# White-line area, d holes and orbital covalency: Ti$^{4+}$ in SrTiO$_3$

I want two statements about the $L_{2,3}$ white line of a transition-metal ion. The first is that its total area counts 3d holes whatever happens in the final state. The second is that the area splits into $t_{2g}$ and $e_g$ parts that measure the covalency of each set, under a condition on the final-state Hamiltonian that I have to find.

## 1. Premises and conventions

I write $E$ for the photon energy, $\alpha_{\rm fs}$ for the fine-structure constant, and $a,b$ for the Cartesian directions $x,y,z$. The premises are:

1. The absorption is electric dipole, from one initial state $|g\rangle$ of energy $E_g$ whose 2p shell is full. For polarization $a$ the cross-section is
$$\sigma_a(E)=4\pi^2\alpha_{\rm fs}\,E\sum_f|\langle f|T_a|g\rangle|^2\,\delta(E-E_f+E_g).$$
2. I keep the 2p→3d part of the position operator, with one radial integral $P=\int R_{3d}\,r\,R_{2p}\,r^2dr$ for all orbitals and spins.
3. Ligand orbitals are orthogonal to the 3d orbitals and have no dipole matrix element with the 2p shell.
4. The states $|f\rangle$ are a complete set of eigenstates of the Hamiltonian $H_f$ with one 2p hole. The integration covers both edges and all satellites that $T_a$ reaches.

The area I use is that of $\sigma/E$, averaged over polarization:
$$A=\int\frac{\sigma_x+\sigma_y+\sigma_z}{3E}\,dE=\frac{4\pi^2\alpha_{\rm fs}}{3}\,S,\qquad S=\sum_a\sum_f|\langle f|T_a|g\rangle|^2 .$$

The division by $E$ matters. Without it, the integral for polarization $a$ would be $4\pi^2\alpha_{\rm fs}\langle g|T_a^\dagger(H_f-E_g)T_a|g\rangle$, which contains $H_f$.

## 2. The angular factor

With the unit vector $n=\mathbf r/r$, the real orbitals have the angular parts
$$p_b=\sqrt{\tfrac{3}{4\pi}}\;n_b,\qquad d_k=\sqrt{\tfrac{15}{8\pi}}\sum_{ab}Q^k_{ab}n_an_b ,$$
where the five matrices $Q^k$ are real, symmetric and traceless, with $\mathrm{Tr}\,Q^kQ^l=\delta_{kl}$. For $d_{xy}$ the nonzero entries are $Q_{xy}=Q_{yx}=1/\sqrt2$, and $d_{yz}$, $d_{zx}$ follow by permutation. For the other two,
$$Q^{z^2}=\tfrac{1}{\sqrt6}\,\mathrm{diag}(-1,-1,2),\qquad Q^{x^2-y^2}=\tfrac{1}{\sqrt2}\,\mathrm{diag}(1,-1,0).$$

The dipole matrix element needs the average of four unit-vector components over the sphere,
$$\overline{n_an_bn_cn_d}=\tfrac{1}{15}(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}).$$
Contracting two of the indices with $Q^k$ removes the first type of term, because $Q^k$ is traceless, and leaves $2Q^k_{ab}/15$. Therefore
$$t^a_{kb}\equiv\langle d_k|r_a|p_b\rangle=4\pi P\sqrt{\tfrac{15}{8\pi}}\sqrt{\tfrac{3}{4\pi}}\;\frac{2Q^k_{ab}}{15}=\sqrt{\tfrac25}\;P\,Q^k_{ab}.$$

Summing over polarization and over the 2p orbitals gives
$$\sum_{ab}t^a_{kb}t^a_{lb}=\tfrac25P^2\,\mathrm{Tr}\,Q^kQ^l=\tfrac25P^2\,\delta_{kl}. \tag{1}$$
So every 3d orbital has the same isotropic strength, and there are no cross terms between different orbitals. Both facts are needed below.

## 3. The total area counts holes

In second quantization, with spin $s$,
$$T_a=\sum_{kbs}t^a_{kb}\,d^\dagger_{ks}p_{bs}.$$
Because the final states are complete, I can remove them from $S$:
$$S=\sum_a\sum_f\langle g|T_a^\dagger|f\rangle\langle f|T_a|g\rangle=\sum_a\langle g|T_a^\dagger T_a|g\rangle .$$
This is the step that removes $H_f$. Core spin–orbit coupling, 2p–3d Coulomb and exchange terms, and the core-hole potential can change the $|f\rangle$ and their energies, but the right-hand side refers to $|g\rangle$ alone.

Next I evaluate the expectation value:
$$\langle T_a^\dagger T_a\rangle=\sum_{kbs}\sum_{lb's'}t^a_{kb}t^a_{lb'}\,\langle p^\dagger_{bs}d_{ks}\,d^\dagger_{ls'}p_{b's'}\rangle .$$
Moving $p^\dagger_{bs}$ to the right past two d operators costs two sign changes, hence none. The 2p shell is full, so $p^\dagger_{bs}p_{b's'}|g\rangle=\delta_{bb'}\delta_{ss'}|g\rangle$. What remains is
$$\langle T_a^\dagger T_a\rangle=\sum_{kls}\Big(\sum_bt^a_{kb}t^a_{lb}\Big)\langle d_{ks}d^\dagger_{ls}\rangle. \tag{2}$$

I sum over $a$ and use (1). With $\langle d_{ks}d^\dagger_{ks}\rangle=1-\langle n_{ks}\rangle$ and ten spin-orbitals,
$$S=\tfrac25P^2\,(10-\langle n_d\rangle),$$
$$\boxed{A=K\,(10-\langle n_d\rangle),\qquad K=\frac{8\pi^2\alpha_{\rm fs}}{15}P^2.}\tag{3}$$

Here $\langle n_d\rangle$ is the 3d occupation of the actual initial state. It includes the charge that covalency puts into the 3d shell, so it need not equal the formal count, which is zero for Ti$^{4+}$.

### One polarization at a cubic site

Suppose that the spin-summed hole matrix in (2) is diagonal, with equal entries within $t_{2g}$ and equal entries within $e_g$. For one polarization I then need
$$\sum_{k\in t_{2g}}(Q^kQ^k)_{aa}=1,\qquad\sum_{k\in e_g}(Q^kQ^k)_{aa}=\tfrac23 .$$
Per orbital, both are $1/3$. A single linear polarization therefore gives the isotropic area, whatever its direction along the axes.

## 4. When the area splits by orbital set

I now take one octahedral cluster and let $N_t$ be the number of valence electrons in orbitals of $t_{2g}$ symmetry, metal and ligand together. $N_e$ is the corresponding number for $e_g$. I add two premises:

- $|g\rangle$ has definite $N_t$ and $N_e$;
- $H_f$ commutes with $N_t$ and $N_e$.

I write $T_a=T_a^t+T_a^e$ according to the 3d orbital that is filled. The first part raises $N_t$ by one and leaves $N_e$ alone; the second does the reverse. The final states can be chosen with definite $N_t$ and $N_e$, so each bright one is reached by one part or the other. Completeness within each group then repeats the argument of section 3 with $k$ restricted to one set:
$$A_t=K\,(6-\langle n_{t}\rangle),\qquad A_e=K\,(4-\langle n_{e}\rangle), \tag{4}$$
where $n_t$ and $n_e$ count 3d electrons in the two sets.

A core-hole potential of the form $-U_c\,n_d$ satisfies the premise, since $n_d$ commutes with both $N_t$ and $N_e$. It may produce satellites, but each satellite belongs to its own group. Core spin–orbit coupling acts on the 2p hole and also satisfies the premise. A 2p–3d interaction term that moves the 3d electron from $t_{2g}$ to $e_g$ violates it.

### The orbital limit

For a single determinant I can go down to individual orbitals. Let $\psi_j$ be an empty level with 3d amplitudes $c_{kj}$ and metal fraction $f_j=\sum_k|c_{kj}|^2$. Suppose that $H_f$ may mix the states of the 2p hole among themselves but keeps the excited electron in its level and creates no further excitation. The amplitude to reach $\psi^\dagger_{js}p_{bs}|g\rangle$ is $\sum_kt^a_{kb}c^*_{kj}$. Squaring, summing over $a$ and $b$, and using (1) removes the cross terms:
$$\sum_{ab}\Big|\sum_kt^a_{kb}c^*_{kj}\Big|^2=\tfrac25P^2f_j .$$
Mixing among the 2p-hole states is unitary and leaves this sum unchanged. A level with $h_j$ empty spin-orbitals therefore contributes
$$A_j=K\,h_j\,f_j. \tag{5}$$

**Ti$^{4+}$.** Both antibonding sets are empty, with 6 and 4 holes and metal fractions $f_t$ and $f_e$:
$$\boxed{\frac{A_t}{A_e}=\frac{6f_t}{4f_e}=\frac32\,\frac{f_t}{f_e},\qquad \frac{A}{K}=6f_t+4f_e.}\tag{6}$$
With $\rho=A_t/A_e$ and $h=A/K$, these two equations invert to
$$f_t=\frac{h\rho}{6(1+\rho)},\qquad f_e=\frac{h}{4(1+\rho)}.$$
The ratio alone gives $f_t/f_e$. The separate fractions also need the scale $K$.

**Low-spin $d^6$ with back-bonding.** Take a model ion whose metal-based $t_{2g}$ levels are filled and whose empty $e_g^*$ levels have metal fraction $\alpha^2$. Let three empty ligand $\pi^*$ combinations of $t_{2g}$ symmetry mix with the filled levels and acquire metal fraction $\beta^2$. They provide 6 holes, so (5) gives
$$\frac{A_{\pi^*}}{A_{e_g^*}}=\frac{6\beta^2}{4\alpha^2}.$$
This ratio vanishes when $\beta=0$: the $\pi^*$ intensity is borrowed from the metal through back-bonding.

## 5. Metal fractions from a two-level model

To get numbers for Ti$^{4+}$ I pair each 3d orbital with one normalized ligand combination of the same symmetry. With the ligand level at zero, the 3d level at $\Delta>0$ and a real coupling $V>0$,
$$H=\begin{pmatrix}\Delta&V\\V&0\end{pmatrix},\qquad E_\pm=\frac{\Delta\pm W}{2},\qquad W=2\sqrt{(\Delta/2)^2+V^2}.$$
The bonding level $E_-$ is full and the antibonding level $E_+$ is empty.

The second row of the eigenvalue equation gives $c_L=Vc_d/E_+$, hence $f=E_+^2/(E_+^2+V^2)$. The characteristic equation supplies $V^2=E_+^2-\Delta E_+$, so
$$f=\frac{E_+}{2E_+-\Delta}=\frac{E_+}{W}=\frac12\left(1+\frac{\Delta}{W}\right). \tag{7}$$
The bonding levels hold the remaining metal weight, $\langle n_d\rangle=6(1-f_t)+4(1-f_e)$, in agreement with (3) and (6). At common $\Delta$, a larger $V$ means a smaller $f$. The antibonding splitting is
$$D=E_+^{(e)}-E_+^{(t)}=\frac{W_e-W_t}{2}.$$

## 6. What $t_{2g}$–$e_g$ mixing does to the peaks

I now break, in the smallest way, the premise of section 4. I switch off core spin–orbit coupling and take one polarization. Then $T_a|g\rangle$ is a combination of two normalized spin-singlet states, $|t\rangle$ and $|e\rangle$, with the excited electron in one set or the other. From section 3, in units where the squared amplitudes are effective hole counts,
$$T_a|g\rangle\;\propto\;u_t|t\rangle+u_e|e\rangle,\qquad u_t=\sqrt{6f_t},\quad u_e=\sqrt{4f_e}.$$
I choose the phases of the states so that both amplitudes are positive. I assume that $H_f$ closes on these two states, shifts both by the same energy, and couples them by $w>0$. Relative to $|t\rangle$,
$$H_f=\begin{pmatrix}0&w\\w&D\end{pmatrix},\qquad\tan2\theta=\frac{2w}{D},\qquad0<\theta<\frac{\pi}{4}.$$
The lower eigenstate is $\cos\theta\,|t\rangle-\sin\theta\,|e\rangle$ and the upper one is $\sin\theta\,|t\rangle+\cos\theta\,|e\rangle$. Their intensities are
$$I_{\rm lo}=(u_t\cos\theta-u_e\sin\theta)^2,\qquad I_{\rm hi}=(u_t\sin\theta+u_e\cos\theta)^2. \tag{8}$$
In the sum the interference terms cancel:
$$I_{\rm lo}+I_{\rm hi}=u_t^2+u_e^2=6f_t+4f_e=10-\langle n_d\rangle .$$
The total still counts holes. The individual peaks no longer measure the two metal fractions, because intensity has moved by interference.

## 7. Numerical illustration: a TiO$_6$ model on the SrTiO$_3$ lattice

I place one model cluster in each cubic cell, with the compiled room-temperature lattice constant $a_0=$ 3.905 Å (Yubo Zhang 2017). The other inputs are assumed model parameters:

- $\Delta=$ 4 eV for both sets;
- $V_t=$ 1.5 eV and $V_e=$ 3 eV;
- $w=$ 0.3 eV;
- $P=$ 0.1 Å.

**Fractions and holes.** Equation (7) gives the following.

| Set | $W$ (eV) | Metal fraction $f$ | Effective holes |
|---|---|---|---|
| $t_{2g}$ | 5.00 | 0.900 | 5.40 |
| $e_g$ | 7.21 | 0.777 | 3.11 |

The total is $10-\langle n_d\rangle=$ 8.51, so the model ion carries $\langle n_d\rangle=$ 1.49 although its formal count is zero.

**Orbital limit.** Equation (6) gives $A_t/A_e=$ 1.74. This exceeds the value $3/2$ of equal metal fractions, because the $e_g$ set is the more covalent one here.

**With mixing.** The splitting is $D=$ 1.11 eV and the mixing angle is $\theta=$ 14.2°. Equation (8) gives $I_{\rm lo}=$ 3.31 and $I_{\rm hi}=$ 5.20, with the sum 8.51 unchanged. The peak ratio is now $I_{\rm lo}/I_{\rm hi}=$ 0.636, so the lower peak has become the weaker one. Putting this ratio into (6) would return $f_t/f_e=$ 0.424 instead of the model's 1.16, and would name the wrong set as the more covalent.

The two peak intensities cross at $w=$ 0.155 eV, about half the coupling used here, while their sum stays flat. The plot shows $I_{\rm lo}$, $I_{\rm hi}$ and the sum against $w$, with $\Delta=$ 4 eV, $V_t=$ 1.5 eV and $V_e=$ 3 eV held fixed. Only at $w=0$ do the two peaks give the effective hole counts of the separate sets.

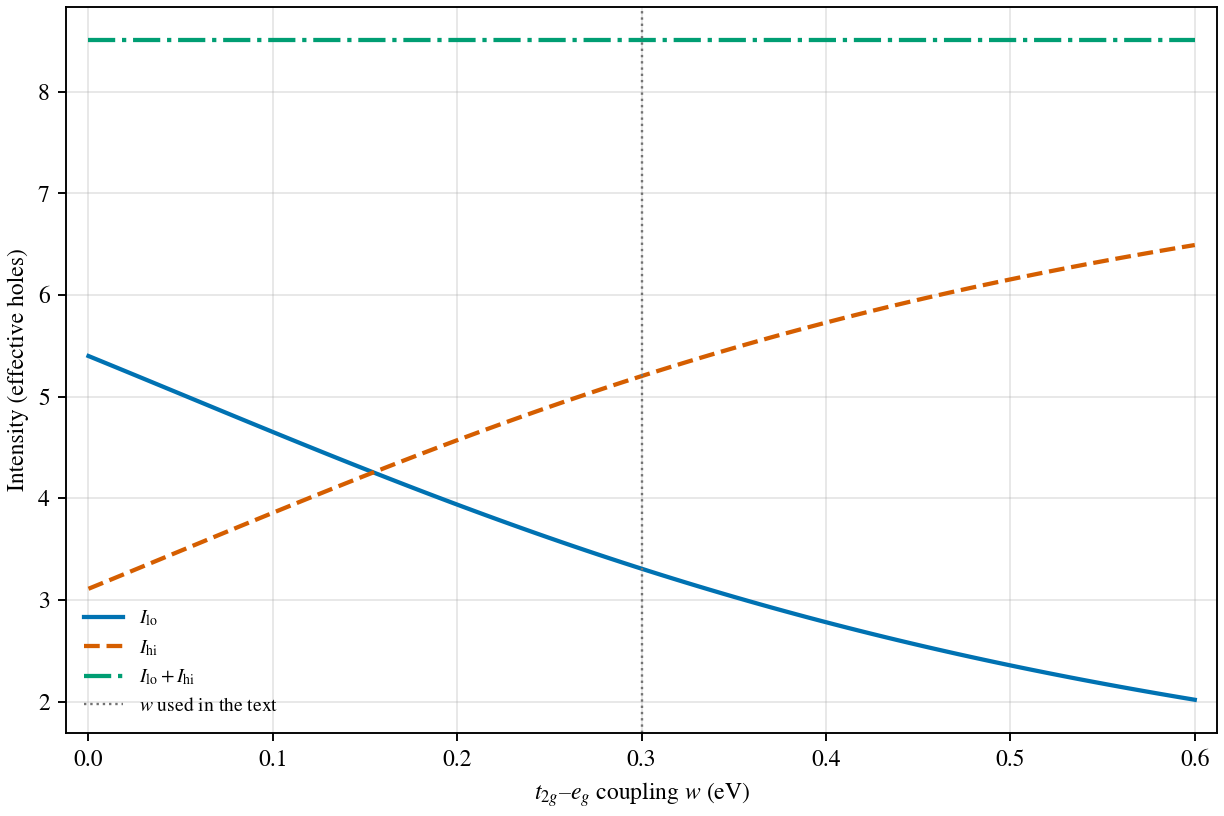

**Absolute area.** With one Ti per cell, I take the absorption coefficient as $\mu=\sigma/a_0^3$. Equation (3) then gives
$$\int\frac{\mu}{E}\,dE=\frac{8\pi^2\alpha_{\rm fs}}{15}\,\frac{P^2}{a_0^3}\,(10-\langle n_d\rangle)=\text{5490 cm}^{-1}.$$
This value is the same with and without the mixing $w$, since the total hole count is the same in both cases.